Salt tolerance of a zirconia slurry near its isoelectric point

Lecturer: Here is the question. A model zirconia slurry at 298 K sits 1 pH unit below its isoelectric point, in a 1:1 salt of ionic strength 2 mol/m³ (1 mol/m³ is 1 mmol/L). Its critical ionic strength I_c is the value at which the energy barrier between two equal spheres falls to zero. Change one thing at a time:

(a) move the pH to 0.75 unit below the isoelectric point;
(b) move it to 1 unit above that point;
(c) double the sphere radius;
(d) raise the Hamaker constant by a quarter;
(e) lower the relative permittivity of the liquid from 80 to 70, both assumed values.

Which way does I_c go, by what factor, and does the slurry keep its barrier?

Student: I can't answer without a model. What is the energy?

Lecturer: For radius a and surface gap h, take

U(h) = 2π ε a ψ² exp(−κh) − A a/(12h).

Here ε is the absolute permittivity, ψ the surface potential, A the Hamaker constant and 1/κ the Debye length. Zero energy means widely separated spheres. The premises are smooth equal spheres, a gap small against a, |ψ| below kT/q with q the elementary charge, superposed double layers and unretarded attraction. We hold ψ fixed when salt is added.

Student: And where does pH enter?

Lecturer: Through an assumed linear law: ψ is 20 mV times the number of pH units below the isoelectric point. It is positive below that point, zero at it and negative above it. When the pH is moved, the salt content is adjusted so that the ionic strength stays put.

Student: Then find the critical point. I'd expect to need both U = 0 and dU/dh = 0.

Lecturer: Those conditions work, but an inequality also gives the direction. U is positive at some gap if and only if, at that gap,

h exp(−κh) > A/(24π ε ψ²).

The derivative of the left side is (1 − κh) exp(−κh). So the left side rises until κh = 1 and falls afterwards, and its maximum is 1/(eκ), where e is the base of natural logarithms. A positive barrier therefore exists if κ is below

κ_c = 24π ε ψ²/(e A),

and it is gone at κ_c and above.

Student: "Gone" sounds too strong. Does the bump in the curve disappear?

Lecturer: No. At κ = κ_c and κh = 1 the second derivative of U is −2π ε a ψ² κ_c²/e, which is negative. The point is still a local maximum. What has vanished is its height above the energy of separated spheres, and that is our criterion for coagulation.

Student: You have given me κ_c, but the question asks for ionic strength.

Lecturer: For a 1:1 salt the linearised Poisson–Boltzmann equation gives κ² = 2q² N_A I/(ε kT), with I in mol/m³. Insert κ_c:

I_c = ε kT κ_c²/(2q² N_A) = 288 π² ε³ kT ψ⁴/(e² q² N_A A²).

Now predict the signs before touching numbers.

Student: For (a), moving towards the isoelectric point weakens the repulsion, so less salt is needed to remove the barrier. I_c goes down. But the pH step is modest, so I'd call the effect modest.

Lecturer: The sign is right, but follow the powers. The repulsion goes as ψ², and κ_c follows it. Ionic strength goes as κ², so I_c goes as ψ⁴. A modest step in pH distance enters four times over.

Student: For (b), the potential changes sign. Surely something changes.

Lecturer: Both spheres change sign together. The energy contains ψ², so their repulsion is the same and I_c stays where it was.

Student: I'll fight you on (c). Larger spheres repel more strongly, so they should tolerate more salt.

Lecturer: They also attract more strongly. Both terms are proportional to a, so doubling a doubles U at every gap. A positive barrier doubles in height, but a barrier of zero stays zero. I_c does not move.

Student: Then (d) is easy: more attraction, lower I_c, as 1/A². For (e), the repulsion is proportional to ε, so I'd guess I_c goes as ε².

Lecturer: That accounts for κ_c² alone. The conversion from κ² to ionic strength supplies another factor ε. At fixed salt, a lower permittivity also shortens the Debye length. Both effects work against the barrier, and I_c goes as ε³.

Student: Fine. Numbers, please.

Lecturer: Assume A = 4 × 10⁻²⁰ J and a = 200 nm. With the assumed relative permittivity of 80 and the pH law, ψ = 20 mV. Then

κ_c = 0.196 nm⁻¹, or a Debye length of 5.09 nm,
I_c = 3.64 mol/m³.

The slurry's 2 mol/m³ lies below this, so it starts with a barrier. Here are the changes, each made from that starting state:

(a) ψ falls to 15 mV. The factor is (0.75/1)⁴ = 0.316, and I_c = 1.15 mol/m³. The barrier is lost.

(b) ψ becomes −20 mV. The factor is 1, and I_c = 3.64 mol/m³. The barrier is kept.

(c) a becomes 400 nm. The factor is 1, and I_c = 3.64 mol/m³. The barrier is kept.

(d) A rises to an assumed 5 × 10⁻²⁰ J. The factor is (4 × 10⁻²⁰/5 × 10⁻²⁰)² = 0.640, and I_c = 2.33 mol/m³. The barrier is kept.

(e) The relative permittivity falls to 70. The factor is (70/80)³ = 0.670, and I_c = 2.44 mol/m³. The barrier is kept.

Student: I still don't trust (c). Show me the barrier itself at the working salt level.

Lecturer: Set x = κh. The condition dU/dh = 0 becomes

x² exp(−x) = κA/(24π ε ψ²).

The smaller root is the barrier top, because U rises from the deep attraction at contact until it reaches that root. At 2 mol/m³ the root is x = 0.766. The barrier is 9.42 kT for a = 200 nm and 18.8 kT for a = 400 nm. The height doubles, as you wanted, while the salt level that brings it to zero is the same.

Spheres of radius 200 nm and 400 nm are compared here through U(h)/kT, at the working ionic strength of 2 mol/m³ and at I_c = 3.64 mol/m³. The temperature is held at 298 K, ψ at 20 mV, A at 4 × 10⁻²⁰ J and the relative permittivity at 80. At the working level the larger spheres have the higher barrier, but at I_c both curves just touch zero, at the same gap.

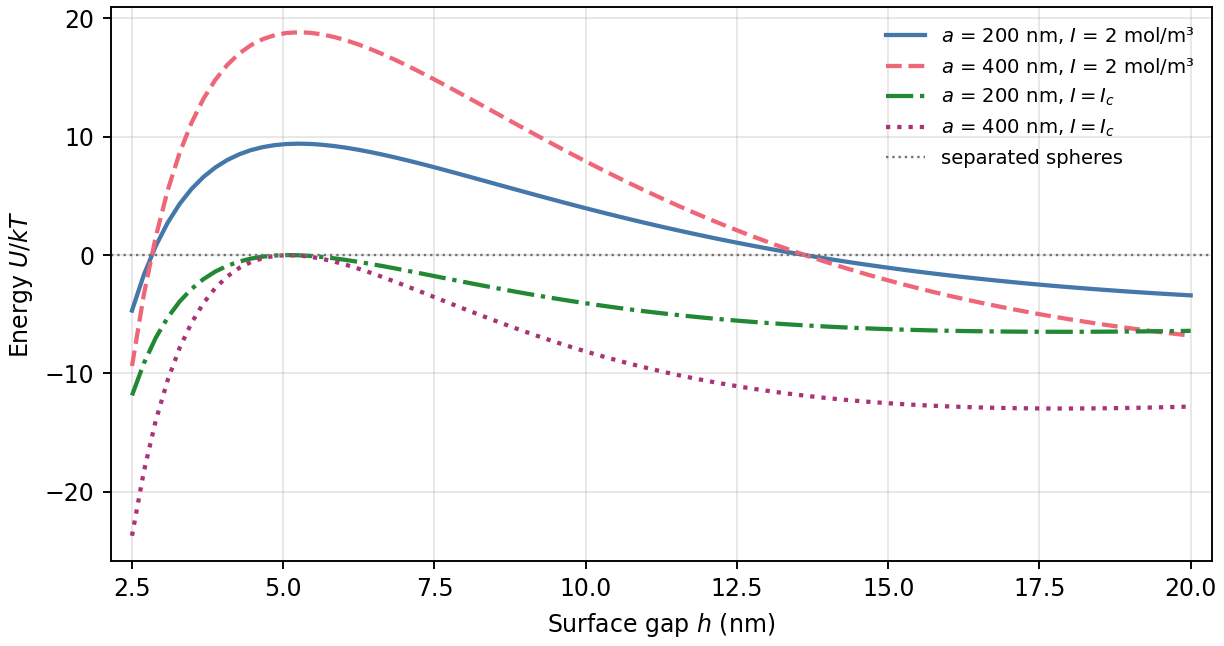

Student: So radius matters if I ask for a barrier of a fixed number of kT, but not if I ask for zero.

Lecturer: Yes. A fixed positive height is reached at a salt level that depends on a, because U is proportional to a. The zero criterion removes a.

Student: And are we still inside the premises after all these changes?

Lecturer: The critical gap is h = 1/κ_c. It is largest in case (a), at 9.05 nm, which is less than a tenth of the radius. The largest |ψ| used is 20 mV, below kT/q = 25.7 mV.

Student: One last objection. Case (a) lost the barrier, but you chose that pH. How close to the isoelectric point could I go?

Lecturer: Turn the fourth power round. With everything else at its starting value, set I_c equal to the working ionic strength I:

critical pH distance = 1 × (I/I_c)^(1/4) = 0.861 pH unit,

where I_c is the starting value. The barrier is positive farther from the isoelectric point than this, on either side, and absent closer in. At the isoelectric point itself ψ = 0, the repulsion is zero, and U is negative at every finite gap whatever the salt level.